**Examiner:** This is a kinetic model of silicon-germanium growth from silane and germane, with hydrogen as carrier gas. You may speed up one step by 10% at fixed temperature: hydride adsorption or the desorption of surface hydrogen. Which do you choose?

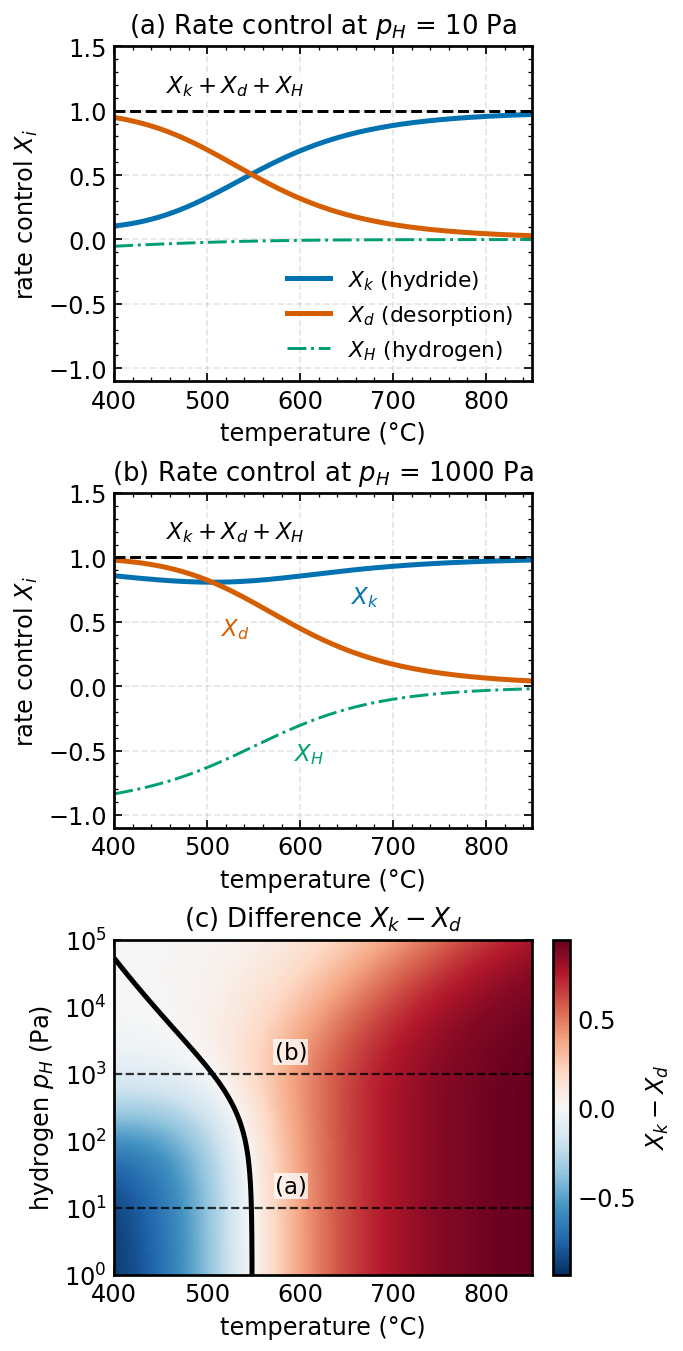

**Student:** The rate control $X_i$ is the percentage change in growth rate per percent change in rate constant $i$, so I choose the higher curve. In panel (a), that is orange, desorption, on the cold side and blue, hydride adsorption, on the hot side.

**Examiner:** Why does hydride help so little at the cold end?

**Student:** Hydrogen covers most of the surface there, and nearly all of it comes from the hydrides themselves. More hydride brings more blocking hydrogen. On a hot, mostly bare surface, extra hydride simply becomes extra growth.

**Examiner:** Now panel (b), with a hundred times more carrier hydrogen. What would extra hydride do at 400 °C?

**Student:** Almost nothing. Orange is at about 0.98 and the controls add up to one, so only 0.02 is left for hydride.

**Examiner:** Read the blue curve at the left edge.

**Student:** About 0.86! Then blue and orange alone make 1.84. The teal curve must bring the sum back to one, and it does, at about −0.84. I treated control as a cake to be shared out, but a step that slows growth counts negatively.

**Examiner:** And the physics?

**Student:** The blocking hydrogen now comes mainly from the carrier gas. Extra hydride adds little to the blocking but still captures more of the free sites, so growth rises almost in proportion. Faster desorption helps too, by opening more sites.

**Examiner:** Your reactor runs at 525 °C. Choose.

**Student:** I need the hydrogen pressure $p_H$. In panel (c), I follow 525 °C upwards. On dashed line (a) I am left of the black curve, in the blue, so desorption wins. On line (b) I have crossed to its right, and hydride wins.

**Examiner:** The black curve marks a tie. Is a tie on line (a) worth the same as one on line (b)?

**Student:** The map can't tell me, because it shows only the difference $X_k - X_d$, hydride minus desorption. I have to go back to the crossings in the upper panels. In (a) the curves meet near 0.5, so a 10% faster step gives about 5% more growth. In (b) they meet distinctly higher, and either choice gives about 8%.

**Examiner:** So what does the pale region at the upper left of the map tell a grower?

**Student:** That the choice hardly matters, though either step is well worth speeding up. With carrier hydrogen dominating adsorption on a crowded surface, both controls approach one.

The run behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
